\section*{Where to put the first in-phase assist ring around a contact}

A contact hole is a clear opening in a dark mask. A second, narrow opening can send extra light to the centre of its image. This guide finds the distance at which a given assist does so most strongly in coherent light. Cover the text below each \textbf{Predict} line until you have written down your own answer.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The mask is thin and is lit at normal incidence by one monochromatic plane wave of vacuum wavelength $\lambda$. Its amplitude transmission is $t$.
\item Imaging is scalar, in focus and free of aberrations. The circular pupil passes every spatial frequency $|\mathbf f|\le f_0$ with equal weight and blocks the rest, where $f_0=\mathrm{NA}/\lambda$ and NA is the image-side numerical aperture.
\item Lengths are at wafer scale: mask lengths are divided by the reduction ratio.
\item The contact is a disc of radius $a$ with $t=+1$, centred at the origin. The assist has $t=s$, with $s=+1$ for an in-phase assist and $s=-1$ for an opposite-phase one. Elsewhere $t=0$.
\item The assist lies outside the main lobe of the point image defined below, and the contact lies inside that lobe, so the two do not overlap.
\item Fields are normalised so that a very large clear area gives field 1 and intensity 1.
\end{itemize}

\subsection*{2. The field of a point opening}

The pupil truncates the mask spectrum, so the image field is
\begin{equation}
E(\mathbf r)=\int_{|\mathbf f|\le f_0}\left[\int t(\mathbf r')\,e^{-2\pi i\mathbf f\cdot\mathbf r'}\,d^2r'\right]e^{2\pi i\mathbf f\cdot\mathbf r}\,d^2f .
\end{equation}
The openings have finite area, so the integrals may be exchanged:
\begin{equation}
E(\mathbf r)=\int t(\mathbf r')\,h(|\mathbf r-\mathbf r'|)\,d^2r',\qquad
h(r)=\int_{|\mathbf f|\le f_0}e^{2\pi i\mathbf f\cdot\mathbf r}\,d^2f .
\end{equation}

\textbf{Predict:} is $h$ real, and can it be negative?

In polar coordinates the angular integral gives $2\pi J_0$:
\begin{equation}
h(r)=2\pi\int_0^{f_0} f\,J_0(2\pi f r)\,df .
\end{equation}
Put $u=2\pi f r$ and use $\dfrac{d}{du}[uJ_1(u)]=uJ_0(u)$. With
\begin{equation}
x=2\pi f_0 r=\frac{2\pi\,\mathrm{NA}\,r}{\lambda}
\end{equation}
the result is
\begin{equation}
h(r)=\frac{2\pi}{(2\pi r)^2}\,xJ_1(x)=\pi f_0^2\,g(x),\qquad g(x)=\frac{2J_1(x)}{x}.
\end{equation}
So $h$ is real, and it changes sign wherever $J_1$ does. The main lobe ends at the first positive zero of $J_1$, $x=j_{1,1}=3.83$, which is $r=0.610\,\lambda/\mathrm{NA}$.

\subsection*{3. The field at the centre of the contact}

\textbf{Predict:} does the contact's size change the field that the assist adds at the origin?

The imaging integral is linear in $t$, so the central field is a sum of a contact part and an assist part,
\begin{equation}
E(0)=E_c+\delta E .
\end{equation}
The assist part does not contain $a$. For the contact part, use $r\,dr=x\,dx/(2\pi f_0)^2$:
\begin{equation}
E_c=2\pi\int_0^a h(r)\,r\,dr=\int_0^{2\pi f_0a}J_1(x)\,dx=1-J_0(2\pi f_0a).
\end{equation}
Since $J_0(x)<1$ for $x>0$, the contact field is positive.

Now take an assist of open area $A$. Let it be so narrow radially that $h$ may be replaced by its value at the mean distance $r$. It may be a compact patch or a thin complete ring, because each piece of a ring has the same distance from the origin. In both cases
\begin{equation}
\delta E=s\,A\,h(r)=s\,\pi f_0^2A\,g(x).
\end{equation}

\textbf{Predict:} does maximising $\delta E$ also maximise the central intensity?

Both fields are real, so
\begin{equation}
I(0)=(E_c+\delta E)^2,\qquad \frac{dI(0)}{d(\delta E)}=2(E_c+\delta E).
\end{equation}
Call the assist weak when $|\delta E|<E_c$. The derivative is then positive, and the largest $\delta E$ gives the largest $I(0)$. At fixed area $A$ the task is therefore to maximise $s\,g(x)$ over $x>j_{1,1}$.

\subsection*{4. The stationary distances}

\textbf{Predict:} which Bessel function vanishes where $g$ is stationary?

Start from the power series
\begin{equation}
\frac{J_1(x)}{x}=\sum_{m=0}^{\infty}\frac{(-1)^m\,x^{2m}}{m!\,(m+1)!\,2^{2m+1}} .
\end{equation}
Differentiate term by term and set $m=n+1$:
\begin{equation}
\frac{d}{dx}\frac{J_1(x)}{x}=-\sum_{n=0}^{\infty}\frac{(-1)^n\,x^{2n+1}}{n!\,(n+2)!\,2^{2n+2}}=-\frac{J_2(x)}{x}.
\end{equation}
Hence
\begin{equation}
g'(x)=-\frac{2J_2(x)}{x},
\end{equation}
and the stationary points at $x>0$ are the zeros $j_{2,1},j_{2,2},\dots$ of $J_2$. The positive zeros of $J_1$ and $J_2$ interlace:
\begin{equation}
j_{1,1}<j_{2,1}<j_{1,2}<j_{2,2}<j_{1,3}<\cdots
\end{equation}
Between $j_{1,1}$ and $j_{1,2}$ the function $g$ is negative, and between $j_{1,2}$ and $j_{1,3}$ it is positive. Each of these intervals contains one stationary point, and $g$ vanishes at both ends. So $j_{2,1}=5.136$ is a negative minimum, and $j_{2,2}=8.417$ is the first positive side maximum.

\subsection*{5. Could a more distant lobe do better?}

\textbf{Predict:} find a quantity that equals $g^2$ at each stationary point and falls as $x$ grows.

Insert $J_1=xg/2$ into Bessel's equation $x^2J_1''+xJ_1'+(x^2-1)J_1=0$. After division by $x^3/2$ it becomes
\begin{equation}
g''+\frac{3}{x}\,g'+g=0 .
\end{equation}
This is an oscillator with positive damping. Its energy-like quantity $V=g^2+g'^2$ obeys
\begin{equation}
V'=2g'(g+g'')=-\frac{6}{x}\,g'^2\le 0 .
\end{equation}
Equality holds at isolated points, so $V$ falls strictly from one stationary point to the next. There $V=g^2$, so the side lobes of $g$ have strictly decreasing heights.

Outside the main lobe $g$ starts from zero, and it tends to zero at large $x$ because $|J_1|\le1$. Its largest and smallest values are therefore reached at stationary points. The largest value is at $j_{2,2}$ and the smallest is at $j_{2,1}$.

\subsection*{6. The result at fixed open area}

\textbf{Predict:} which of the two distances suits $s=+1$, and which suits $s=-1$?

An in-phase assist needs the largest $g$. An opposite-phase assist needs the most negative $g$, because its own minus sign then makes $\delta E$ positive. Converting with $r=x\lambda/(2\pi\,\mathrm{NA})$ gives
\begin{equation}
r_+=\frac{j_{2,2}}{2\pi}\,\frac{\lambda}{\mathrm{NA}}=1.34\,\frac{\lambda}{\mathrm{NA}}\qquad(s=+1),
\end{equation}
\begin{equation}
r_-=\frac{j_{2,1}}{2\pi}\,\frac{\lambda}{\mathrm{NA}}=0.817\,\frac{\lambda}{\mathrm{NA}}\qquad(s=-1).
\end{equation}
These radii hold for a patch of fixed area, and for a thin ring whose total open area is held fixed while its radius varies. At equal area, the opposite-phase assist at $r_-$ adds $|g(j_{2,1})|/g(j_{2,2})=2.05$ times the field that the in-phase assist adds at $r_+$.

At what distance does each kind of assist add most to the central field when its open area is fixed? The plot shows $\delta E/(\pi f_0^2A)=s\,g(x)$ for both signs of $s$, from the edge of the main lobe outwards. The opposite-phase curve is highest at $r_-$, where the in-phase assist takes away the most field, and the in-phase curve reaches its lower maximum one lobe further out, at $r_+$.

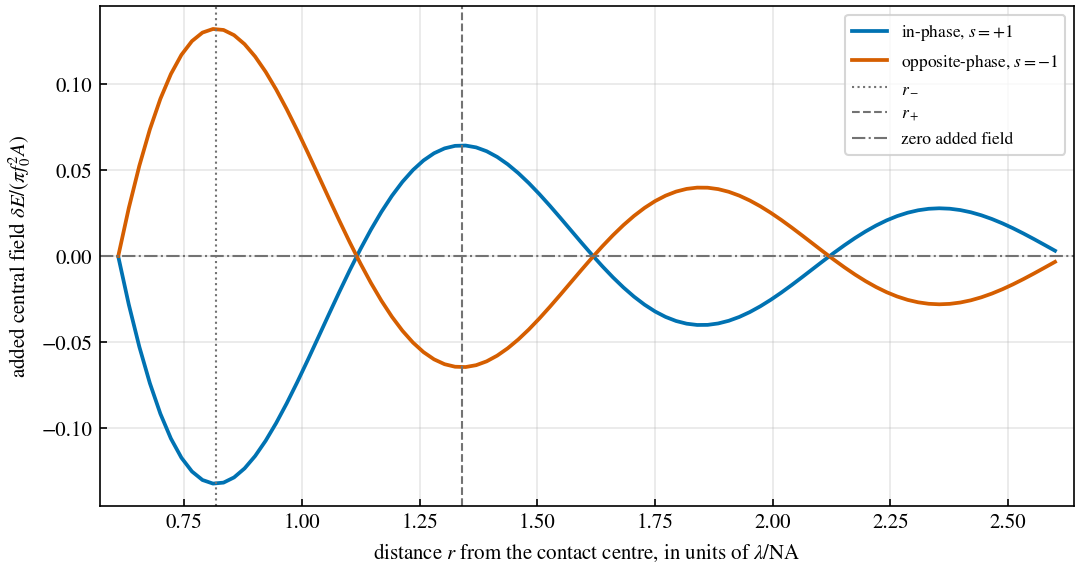

\subsection*{7. A ring of fixed width}

Suppose instead that the ring's width $w$ is held fixed. Its area $A=2\pi rw$ then grows with its radius.

\textbf{Predict:} does the best in-phase radius move inwards or outwards?

Substitute the area into $\delta E$ and use $r=x/(2\pi f_0)$:
\begin{equation}
\delta E=s\,\pi f_0^2\,(2\pi rw)\,\frac{2J_1(x)}{x}=2\pi f_0w\,s\,J_1(x).
\end{equation}
The function to be maximised is now $J_1$ itself. From $J_1=x\,(J_1/x)$ and the derivative in Section 4,
\begin{equation}
J_1'(x)=\frac{J_1(x)}{x}-J_2(x).
\end{equation}
At $x=j_{2,2}$ the last term vanishes and $J_1'=J_1/x>0$. The field is still rising there, so the optimum moves outwards.

The side lobes again decrease in height. Let $p=xJ_1'$. Bessel's equation reads $xp'=-(x^2-1)J_1$, and for $x>1$
\begin{equation}
\frac{d}{dx}\left[J_1^2+\frac{p^2}{x^2-1}\right]=-\frac{2x\,p^2}{(x^2-1)^2}\le0 .
\end{equation}
The bracket equals $J_1^2$ at each stationary point, and $J_1\to0$ at large $x$. The best in-phase position outside the main lobe is thus the first positive side maximum of $J_1$. This is the third positive zero of $J_1'$, $x=j'_{1,3}=8.536$:
\begin{equation}
r_{+}^{(w)}=\frac{j'_{1,3}}{2\pi}\,\frac{\lambda}{\mathrm{NA}}=1.36\,\frac{\lambda}{\mathrm{NA}} .
\end{equation}
For an opposite-phase ring of fixed width the same argument selects the second zero, $j'_{1,2}$, at $r_{-}^{(w)}=0.849\,\lambda/\mathrm{NA}$. A placement radius for a ring therefore has to be quoted with the quantity held fixed, area or width.

\subsection*{8. Illustration: an i-line via at NA 0.57}

Take $\lambda=365$ nm and $\mathrm{NA}=0.57$, so that $\lambda/\mathrm{NA}=640$ nm. The via opening is a disc of diameter 400 nm at wafer scale. The light is coherent and the other premises of Section 1 apply.

\textbf{Predict:} estimate the in-phase radius at fixed area before reading on.

The placement radii are
\begin{center}
\begin{tabular}{lcc}
Quantity held fixed & In-phase (nm) & Opposite-phase (nm)\\
\hline
Open area & 858 & 523\\
Ring width & 870 & 543
\end{tabular}
\end{center}

Now place an in-phase ring of width $w=30$ nm with its mean radius at $r_+=858$ nm. The via alone gives
\begin{equation}
E_c=1-J_0(2\pi f_0a)=0.754,\qquad E_c^2=0.569.
\end{equation}
The thin-ring formula gives $\delta E=2\pi f_0w\,J_1(j_{2,2})=0.0799$. The finite width can also be kept by integrating $J_1$ between the ring's edges, as was done for the disc:
\begin{equation}
\delta E=J_0\!\left(2\pi f_0\left[r_+-\tfrac{w}{2}\right]\right)-J_0\!\left(2\pi f_0\left[r_++\tfrac{w}{2}\right]\right)=0.0796.
\end{equation}
This is smaller than $E_c$, so the assist is weak in the sense of Section 3. The central intensity becomes
\begin{equation}
I(0)=(E_c+\delta E)^2=0.696,
\end{equation}
which is 22.2 per cent above that of the via alone.